# JKR contact from two pressure modes: a gold bump cap on gold

**Model.** I press a spherical cap of radius $R$ against a flat. Load $P$ and approach $\delta$ are positive in compression, and the contact is a disc of radius $a$. My premises are linear isotropic elasticity, frictionless surfaces, $a\ll R$ (each body responds as a half-space and the gap is parabolic), and adhesion that acts inside the contact alone. Closing unit area releases the work of adhesion $W$. The contact modulus is defined by

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

Inside the disc the summed inward displacement of the two surfaces must be $u(r)=\delta-r^2/(2R)$. Boussinesq's solution gives it from the pressure:

$$u(\mathbf r)=\frac1{\pi E^*}\int\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r'.$$

## Two modes suffice

I try two basis functions, a Hertz mode and a flat-punch mode, with $v=\sqrt{1-r^2/a^2}$:

$$p=p_0\,v+\frac{p_1}{v}.$$

In polar coordinates about the field point, the factor $1/|\mathbf r-\mathbf r'|$ cancels against the area element. What remains is the integral of $p$ along each chord through that point, summed over directions $\varphi$ from 0 to $\pi$. A chord at direction $\varphi$ has half-length $L$ with $L^2=a^2-r^2\sin^2\varphi$. The chord integrals are $\pi p_0L^2/(2a)$ for the first mode and $\pi p_1a$ for the second. Hence

$$u=\frac{\pi p_0}{4aE^*}(2a^2-r^2)+\frac{\pi a p_1}{E^*}.$$

Matching the $r^2$ term and the constant gives

$$p_0=\frac{2E^*a}{\pi R},\qquad p_1=\frac{E^*c}{\pi a},\qquad c=\delta-\frac{a^2}{R}.$$

The modes carry the loads

$$X=\frac{4E^*a^3}{3R}\quad\text{(Hertz)},\qquad 2E^*ac\quad\text{(punch)}.$$

Can a third mode change this? Suppose two finite-energy pressures on the same disc give the same $u$ there. Their difference $\Delta p$ produces zero displacement on the disc, so its elastic energy $\frac12\int\Delta p\,\Delta u\,d^2r$ is zero. The kernel $1/|\mathbf r-\mathbf r'|$ has the positive Fourier transform $2\pi/k$, so zero energy forces $\Delta p=0$. The two-mode pressure is therefore the full continuum solution for given $a$ and $\delta$.

## Energy in closed form

The elastic energy is half the integral of pressure times displacement. With $r\,dr=-a^2v\,dv$,

$$U=\pi a^2\int_0^1(p_0v^2+p_1)\left[\delta-\frac{a^2(1-v^2)}{2R}\right]dv
=E^*\left(a\delta^2-\frac{2a^3\delta}{3R}+\frac{a^5}{5R^2}\right).$$

At fixed load I add the surface term and the potential of the load:

$$\Phi(a,\delta)=U-\pi Wa^2-P\delta.$$

Since $\partial^2\Phi/\partial\delta^2=2E^*a>0$, I can minimize over $\delta$ first. This gives $\delta=P/(2E^*a)+a^2/(3R)$, and one coordinate is left:

$$G(a)=\frac{4E^*a^5}{45R^2}-\frac{P^2}{4E^*a}-\frac{Pa^2}{3R}-\pi Wa^2.$$

Its slope, written with the Hertz load $X$, is

$$\frac{dG}{da}=\frac{(X-P)^2-6\pi WRX}{4E^*a^2}.$$

The numerator is a quadratic in $X$ with roots

$$X_\pm=P+3\pi WR\pm\sqrt{6\pi WRP+(3\pi WR)^2}.$$

When the roots are distinct and $X_+>0$, the slope changes from negative to positive at $X_+$, so $X_+$ is the local minimum. Converting $X_+$ to a radius gives the JKR result:

$$\boxed{a^3=\frac{3R}{4E^*}\left[P+3\pi WR+\sqrt{6\pi WRP+(3\pi WR)^2}\right]}$$

For $W=0$ and $P>0$ it reduces to Hertz's $a^3=3RP/(4E^*)$.

**Pull-off.** The square root is real for $P\ge-\frac32\pi WR$. For a stronger pull the quadratic has no real root, $dG/da>0$ at every $a>0$, and the contact shrinks until it is lost. Under load control the pull-off force is therefore

$$\boxed{F_c=\tfrac32\pi WR}$$

The modulus has dropped out because the quadratic for $X$ contains $P$ and $WR$ but not $E^*$. It enters when $X$ is converted into $a$.

## Numbers for the gold cap

I take $R=$ 5 µm and an assumed $W=$ 1 J/m². For the modulus I use the room-temperature compiled values of Blaschke for fcc gold: $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. I assume randomly oriented grains and form two isotropic averages, Reuss (uniform stress) and Voigt (uniform strain). Both have the bulk modulus $\kappa=(C_{11}+2C_{12})/3$. Their shear moduli are

$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

With the same isotropic solid on both sides, and $G_s$ standing for either shear modulus,

$$E^*=\frac{2G_s(3\kappa+G_s)}{3\kappa+4G_s}.$$

This gives $E^*=$ 42.6 GPa (Reuss) and 53.2 GPa (Voigt). The results below belong to this elastic model with its assumed $W$.

| Load $P$ (N) | Hertz mode $X$ (N) | Punch mode $P-X$ (N) | $a$, Reuss (nm) | $a$, Voigt (nm) |
|---|---|---|---|---|
| 2 × 10⁻⁵ | 1.31 × 10⁻⁴ | −1.11 × 10⁻⁴ | 226 | 210 |
| 0 | 9.42 × 10⁻⁵ | −9.42 × 10⁻⁵ | 202 | 188 |
| −1.00 × 10⁻⁵ | 7.29 × 10⁻⁵ | −8.29 × 10⁻⁵ | 186 | 173 |
| −2.36 × 10⁻⁵ (pull-off) | 2.36 × 10⁻⁵ | −4.71 × 10⁻⁵ | 128 | 118 |

At zero load the two modes cancel: the Hertz mode pushes with $6\pi WR$ and the punch mode pulls with the same force. At pull-off they carry $+\frac32\pi WR$ and $-3\pi WR$. The contact is then still finite, with $a^3$ at one quarter of its zero-load value. Every radius in the table is below $R/20$, in keeping with the premise $a\ll R$.

## Comparison with the general statement

I check the boxed formulas against direct numerical minimization.

- **Radius in compression.** At $P=$ 2 × 10⁻⁵ N and the Reuss modulus, minimizing $G(a)$ gives $a=$ 226 nm. The formula gives 226 nm.
- **Radius in tension.** At $P=$ −1.00 × 10⁻⁵ N and the Voigt modulus, minimizing $G(a)$ gives 173 nm. The formula gives 173 nm.
- **Pull-off.** On the tensile-edge branch ($c<0$), equilibrium requires
$$P(a)=\frac{4E^*a^3}{3R}-\sqrt{8\pi WE^*a^3}.$$
The lowest point of this curve lies at −2.36 × 10⁻⁵ N for Reuss and −2.36 × 10⁻⁵ N for Voigt. The general statement gives $-F_c=$ −2.36 × 10⁻⁵ N for both.

Does a stiffer contact need a stronger pull to break? The curves show the equilibrium load $P(a)$ for the two moduli, with $R=$ 5 µm and $W=$ 1 J/m² held fixed; stable contacts lie to the right of each minimum. Both curves bottom out at the same load $-F_c$, the Voigt curve at the smaller radius, so the modulus changes the size of the contact at pull-off but not the force.

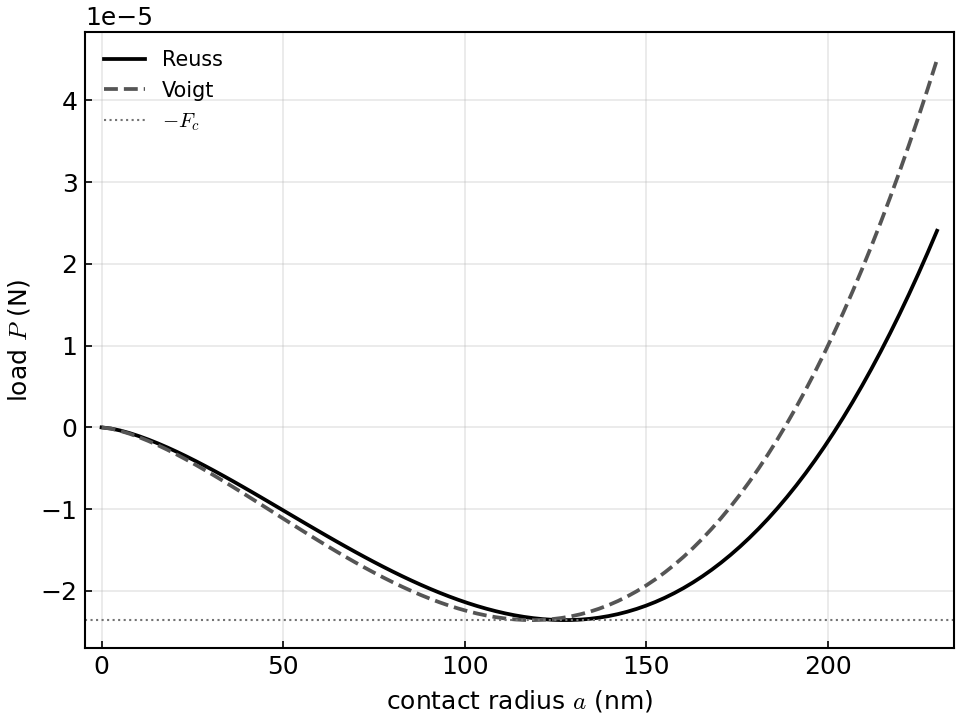

The stiffer average makes the contact smaller at each load in the table and leaves the pull-off force unchanged. Two pressure modes and one free radius thus reproduce the general JKR statement, for any $E^*$, $W$ and $R$ that meet the premises.